# Chained Bell inequality, local fraction and the Colbeck–Renner bound

## 1. Definitions and claims

Fix $N\ge2$. Alice has the settings $j=0,2,\dots,2N-2$ and Bob the settings $j=1,3,\dots,2N-1$. Setting $j$ yields an outcome $s_j=\pm1$. **Link** $j$ is the joint measurement of settings $j$ and $j+1$. The last link pairs Bob's setting $2N-1$ with Alice's setting $0$, her outcome being reversed: by convention $s_{j+2N}=-s_j$.

A **box** is a set of $2N$ probability tables $P_j(s_j,s_{j+1})$, one for each link. The chained quantity is

$$I_N=\sum_{j=0}^{2N-1}\varepsilon_j,\qquad \varepsilon_j=P_j(s_j\ne s_{j+1}).\tag{1}$$

It is non-negative and linear under mixing of boxes.

- A box is **no-signalling** if the mean $m_j=\langle s_j\rangle$ is the same in both links that contain setting $j$. Then $m_{j+2N}=-m_j$.
- A box is **local** if it is a mixture, with setting-independent weights, of no-signalling boxes whose tables factorise.
- The **local fraction** $p_L$ is the largest $p$ for which $P=pP^{\rm loc}+(1-p)P^{\rm ns}$, with $P^{\rm loc}$ local and $P^{\rm ns}$ no-signalling.

An **extension** adds a discrete variable $z$, with a box $P^z$ for each value, subject to three premises:

- **(E1) Compatibility:** averaging over $z$ returns the given box.
- **(E2) Free settings:** the distribution $P(z)$ does not depend on the settings.
- **(E3) No signalling:** each $P^z$ is no-signalling, with means $m_j^z$.

Predictability is measured by the total variation distance from an outcome that is uniform and independent of $z$. Since $P(s_j|z)=(1+s_jm_j^z)/2$, this distance is

$$D_j=\frac12\sum_{s_j,z}\Big|P(s_j,z)-\tfrac12P(z)\Big|=\frac12\sum_zP(z)\,|m_j^z|.\tag{2}$$

The best guess of $s_j$ from $z$ is the sign of $m_j^z$. It succeeds with probability $\tfrac12+D_j$.

**Claims.**

1. Local boxes obey $I_N\ge1$.
2. A maximally entangled pair attains $I_N=2N\sin^2(\pi/4N)$.
3. No-signalling boxes obey $p_L\le I_N$.
4. Every extension obeys $D_j\le I_N/2$ (Colbeck–Renner bound).

## 2. The Franson model

A LiNbO₃ pair source is represented by a model with assumed ideal properties. Each photon enters a lossless unbalanced interferometer with balanced splitters, a short arm $S$ and a long arm $L$. The long arm adds a delay $\tau$ and a phase $\phi$. The exit port is the outcome $s=\pm1$, with amplitude $1/2$ through $S$ and $se^{i\phi}/2$ through $L$.

The two photons are emitted together on the scale of $\tau$. Emission at times $T$ and $T-\tau$ has equal amplitude, constant phases being absorbed in $\phi$. The detectors resolve $\tau$, and coincident detections are retained. All boxes, and the premises (E1)–(E3), refer to these retained pairs.

For setting $j$ Alice uses the phase $\alpha=\theta_j$ and Bob the phase $\beta=-\theta_j$, where

$$\theta_j=\theta_0+\frac{j\pi}{2N}\tag{3}$$

and $\theta_0$ is arbitrary.

## 3. Route A: path amplitudes and triangle inequalities

### A1. Quantum value

The paths $SL$ and $LS$ give detections separated by $\tau$ and are discarded. The path $SS$ with emission at $T$ and the path $LL$ with emission at $T-\tau$ end in the same detection event, so their amplitudes add. For ports $s,s'$,

$$\Big|\tfrac14\big(1+ss'e^{i(\alpha+\beta)}\big)\Big|^2=\tfrac18\big[1+ss'\cos(\alpha+\beta)\big].$$

The four port pairs sum to $1/2$. Normalising to the retained pairs,

$$P(s,s'|\alpha,\beta)=\tfrac14\big[1+ss'\cos(\alpha+\beta)\big].\tag{4}$$

The ports differ with probability $\sin^2[(\alpha+\beta)/2]$. On the first $2N-1$ links $\alpha+\beta=\pm\pi/2N$, so $\varepsilon_j=\sin^2(\pi/4N)$. On the last link $\alpha+\beta=-\pi+\pi/2N$, and a mismatch means equal ports. Its probability is $\cos^2(\pi/2-\pi/4N)=\sin^2(\pi/4N)$ again. Hence

$$I_N=2N\sin^2\frac{\pi}{4N},\tag{5}$$

which is claim 2.

### A2. Local bound

Take a factorising box and put $q_j=P(s_j=+1)$. Then $\varepsilon_j=d(q_j,q_{j+1})$, with

$$d(q,q')=q(1-q')+q'(1-q).$$

This function obeys the triangle inequality on $[0,1]$, because

$$d(q,q')+d(q',q'')-d(q,q'')=2\big[q'(1-q)(1-q'')+(1-q')qq''\big]\ge0.$$

Repeated use shows that the first $2N-1$ links sum to at least $d(q_0,q_{2N-1})$. The last link contributes

$$d(q_{2N-1},1-q_0)=1-d(q_0,q_{2N-1}).$$

The total is at least $1$. Mixing preserves this bound, which proves claim 1.

### A3. Local fraction

Apply (1) to $P=pP^{\rm loc}+(1-p)P^{\rm ns}$:

$$I_N=p\,I_N^{\rm loc}+(1-p)\,I_N^{\rm ns}\ge p\cdot1+(1-p)\cdot0=p.$$

This is claim 3.

### A4. Predictability

Within one link of any box,

$$m_j-m_{j+1}=2\big[P_j(+,-)-P_j(-,+)\big],\qquad\text{so}\qquad|m_j-m_{j+1}|\le2\varepsilon_j.$$

In a no-signalling box neighbouring links share their means, so the differences telescope. One turn of the chain leads from $m_j$ to $m_{j+2N}=-m_j$:

$$2|m_j|=|m_j-m_{j+2N}|\le\sum_{k=j}^{j+2N-1}|m_k-m_{k+1}|\le2I_N.$$

By (E3) this holds for each $P^z$, so $|m_j^z|\le I_N^z$. By (E2) one set of weights $P(z)$ serves all links, and (E1) then gives $\sum_zP(z)I_N^z=I_N$. Insertion in (2) yields $D_j\le I_N/2$, which is claim 4.

## 4. Route B: extreme points and a spectral problem

### B1. The no-signalling polytope

Put $c_j=\langle s_js_{j+1}\rangle=1-2\varepsilon_j$. A no-signalling box has the tables

$$P_j(s,s')=\tfrac14\big(1+s\,m_j+s'm_{j+1}+ss'c_j\big).$$

Their entries are non-negative if and only if

$$-1+|m_j+m_{j+1}|\le c_j\le1-|m_j-m_{j+1}|.\tag{6}$$

This interval is non-empty when both means lie in $[-1,1]$. If either mean is $\pm1$, it shrinks to the point $c_j=m_jm_{j+1}$.

The boxes form a bounded polytope in the $4N$ coordinates $(m_j,c_j)$. By Minkowski's theorem each box is a mixture of vertices. A vertex is a point that is not interior to any segment in the polytope.

### B2. The vertices

**Lemma.** A vertex is either *deterministic* (all $|m_j|=1$) or *unbiased* (all $m_j=0$).

*Step 1.* At a vertex each $c_j$ lies at an end of its interval (6). Otherwise it could be moved both ways with all other coordinates fixed.

*Step 2.* Suppose some means satisfy $0<|m_j|<1$. Shift each of these by $\eta\,\mathrm{sgn}\,m_j$, and keep every $c_j$ at the same end of its interval. The shift preserves every equality $m_j=\pm m_{j+1}$. For small $|\eta|$ it also preserves the sign of every non-zero $m_j\pm m_{j+1}$. Both ends of (6) are therefore affine in $\eta$, and the box is interior to a segment. So a vertex has all $m_j\in\{0,\pm1\}$.

*Step 3.* Suppose zero and non-zero means both occur. Take a maximal run of consecutive zeros. It is an open path bounded by settings with $|m|=1$, and Step 1 gives $c_j=\pm1$ on its inner links. Choose signs $\sigma_j$ along the run with $\sigma_{j+1}=c_j\sigma_j$, which is possible because the path does not close. Set $m_j=\eta\sigma_j$ on the run, keep the inner $c_j$, and set $c_j=m_jm_{j+1}$ on the two boundary links. Condition (6) holds for $|\eta|\le1$ and all coordinates are affine in $\eta$. The box is again interior to a segment, which proves the lemma.

### B3. One weight bounds everything

For a deterministic box $c_j=s_js_{j+1}$, so

$$\prod_{j=0}^{2N-1}c_j=s_0\,s_{2N}=-1.$$

The number of mismatched links is odd, and $I_N$ equals that number. Deterministic boxes thus have $I_N\ge1$ and $|m_j|=1$, while unbiased boxes have $I_N\ge0$ and $m_j=0$.

Write any no-signalling box as a mixture of these two kinds, with total weight $w$ on the deterministic ones. Linearity gives

$$|m_j|\le w\le I_N.\tag{7}$$

- A factorising box is the mixture of deterministic boxes with weights $\prod_j(1+s_jm_j)/2$. A local box therefore has a decomposition with $w=1$, and (7) gives claim 1.
- A box with a local part of weight $p$ has a decomposition with $w\ge p$, and (7) gives claim 3.
- In an extension, (E3) allows each $P^z$ to be decomposed, with weight $w^z\ge|m_j^z|$. By (E1) and (E2) these decompositions combine into one of the given box, with $w=\sum_zP(z)w^z$. Then (2) gives $2D_j\le w\le I_N$, which is claim 4.

### B4. Quantum value as a lowest eigenvalue

Let $|\psi\rangle$ be a unit vector and $A_j$ Hermitian observables with $A_j^2=1$, Alice's commuting with Bob's. Put $A_{j+2N}=-A_j$. The vectors $v_j=A_j|\psi\rangle$ have unit norm, and $\|v_j-v_{j+1}\|^2=2-2c_j=4\varepsilon_j$. Hence

$$I_N=\frac14\sum_{j=0}^{2N-1}\|v_j-v_{j+1}\|^2=\frac14\sum_{j=0}^{2N-1}\langle v_j|(Kv)_j\rangle,$$

where $(Kv)_j=2v_j-v_{j-1}-v_{j+1}$ and $v_{j+2N}=-v_j$.

The eigenvectors of $K$ are $e^{ikj}$ with $e^{2iNk}=-1$, so $k$ is an odd multiple of $\pi/2N$. The eigenvalues are $4\sin^2(k/2)$, the lowest belonging to $k=\pm\pi/2N$. Since $\sum_j\|v_j\|^2=2N$,

$$I_N\ge2N\sin^2\frac{\pi}{4N},\tag{8}$$

with equality when $v_j$ is a combination of $e^{\pm ij\pi/2N}$ with fixed vector coefficients.

The retained Franson pairs are described by two qubits, with the maximally entangled state and the port observable

$$|\Phi\rangle=\frac{|SS\rangle+|LL\rangle}{\sqrt2},\qquad O(\phi)=e^{i\phi}|S\rangle\langle L|+e^{-i\phi}|L\rangle\langle S|.$$

Direct action on $|\Phi\rangle$ shows that $[1\otimes O(\beta)]|\Phi\rangle=[O(-\beta)\otimes1]|\Phi\rangle$. With the phases (3), the vectors of both parties therefore take one form:

$$v_j=[O(\theta_j)\otimes1]|\Phi\rangle=\frac{e^{i\theta_j}|SL\rangle+e^{-i\theta_j}|LS\rangle}{\sqrt2}.$$

This sequence lies in the lowest eigenspace of $K$. Equality holds in (8), which proves claim 2 and shows that (5) is the quantum minimum.

## 5. Consequences

**Vanishing local part.** From $\sin x\le x$ and $\sin x/x\to1$ as $x\to0$, the value (5) obeys

$$I_N\le\frac{\pi^2}{8N},\qquad\lim_{N\to\infty}NI_N=\frac{\pi^2}{8}.$$

A decomposition or extension that reproduces (4) for all phases restricts to every chain. Any chosen phase belongs to a chain of each length, by choice of $\theta_0$. Letting $N\to\infty$ gives $p_L=0$ and $D_j=0$: the correlations (4) have no local part, and $z$ gives no advantage in guessing a single outcome.

**Finite visibility.** Mix (4), with weight $V$, with uniformly random outcomes, for which $I_N=N$. Then

$$I_N(V)=N\Big(1-V\cos\frac{\pi}{2N}\Big).\tag{9}$$

For an assumed model visibility $V$ = 0.99:

| $N$ | $I_N(1)$ | $\pi^2/8N$ | $I_N(V)$ | Guessing bound $[1+I_N(V)]/2$ |
|---|---|---|---|---|
| 2 | 0.586 | 0.617 | 0.600 | 0.800 |
| 5 | 0.245 | 0.247 | 0.292 | 0.646 |
| 10 | 0.123 | 0.123 | 0.222 | 0.611 |
| 20 | 0.0617 | 0.0617 | 0.261 | 0.631 |

The second derivative of (9) with respect to $N$ is $V\pi^2\cos(\pi/2N)/4N^3>0$, so a local minimum is the global one. In this model the best chain has $N$ = 11. It bounds $p_L$ by 0.221 and $D_j$ by 0.110.

The chained quantity $I_N(V)=V I_N(1)+(1-V)N$ is plotted against $N$, treated as continuous, for $V$ = 0.99, together with the ideal value (5) and the noise term $(1-V)N$. Short chains follow the ideal value, which falls roughly as $1/N$, and the minimum lies near $N$ = 11, where the two contributions are about equal. In longer chains the noise term dominates and eventually lifts $I_N(V)$ above the local bound of 1.

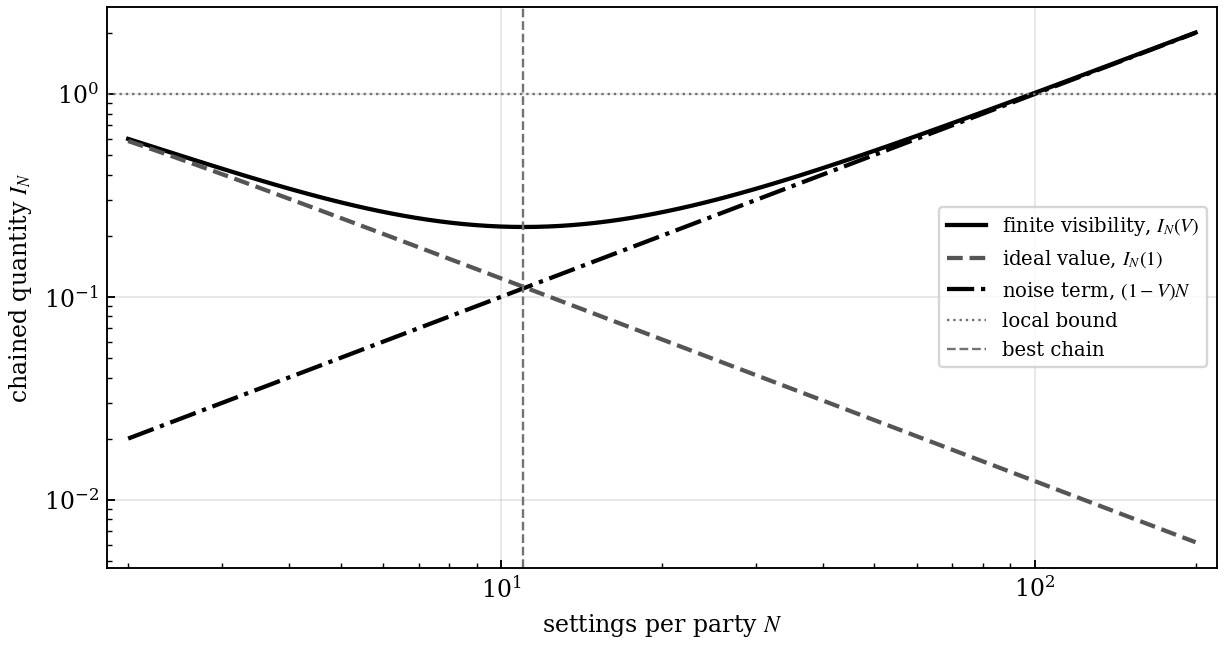

**The bounds are attained.** The box behind (9) has $m_j=0$ and $\varepsilon_j=I_N/2N$. Suppose $I_N\le1$. There are $4N$ deterministic boxes with a single mismatch ($2N$ positions, two overall signs). Give each the weight $I_N/4N$, and give the remaining weight $1-I_N$ to the unbiased box with all $c_j=1$. This mixture reproduces all $2N$ tables, so $p_L=I_N$. Taking $z$ as the label of the component gives $D_j=I_N/2$. Claims 3 and 4 thus cannot be improved from these tables alone.

## 6. What each route assumes

Both routes use two-valued outcomes, a finite closed chain and setting-independent mixing weights. Neither uses quantum theory for claims 1, 3 and 4.

| | Route A | Route B |
|---|---|---|
| Locality enters as | factorised tables | mixtures of deterministic boxes |
| No signalling enters as | shared means in a telescoping sum | the coordinates of the polytope (6) |
| Mathematical tools | triangle inequalities | Minkowski's theorem, spectrum of $K$ |
| Quantum input | addition of two path amplitudes | Born rule, commuting parties, $A_j^2=1$, the state $\lvert\Phi\rangle$ |
| Further result | the fringe (4) at all phases | the vertex lemma and the minimum (8) |

Three constructions show that (E2) and (E3) are needed and must hold for the retained pairs.

**Without (E2).** Let $z$ list the link and both outcomes of the run, and let $P^z$ be a deterministic box with those outcomes. Compatibility and no signalling hold, yet $z$ predicts both outcomes with certainty.

**Without (E3).** Let $z=\pm1$ be uniform and equal to Alice's outcome. Draw Bob's outcome $s'$ with probability $[1+zs'\cos(\alpha+\beta)]/2$. This reproduces (4) with free settings, and Alice's outcome has $D_j=1/2$. Bob's conditional mean $z\cos(\alpha+\beta)$ depends on her phase.

**With setting-dependent retention.** Premises (E2) and (E3) pass from all emitted pairs to the retained ones if $z$ determines whether a pair is retained. Consider instead a local deterministic model in which $z$ selects one of the $2N$ settings at random. A photon meeting that setting takes the long arm, and a photon meeting any other takes the short arm. The two links touching the selected setting then give no coincidences. Place the single mismatch on one of them. Each link retains a fraction $1-1/N$ of its pairs, and the retained pairs show $I_N=0$. For a Franson interferometer, both routes therefore need their premises to hold for the retained ensemble.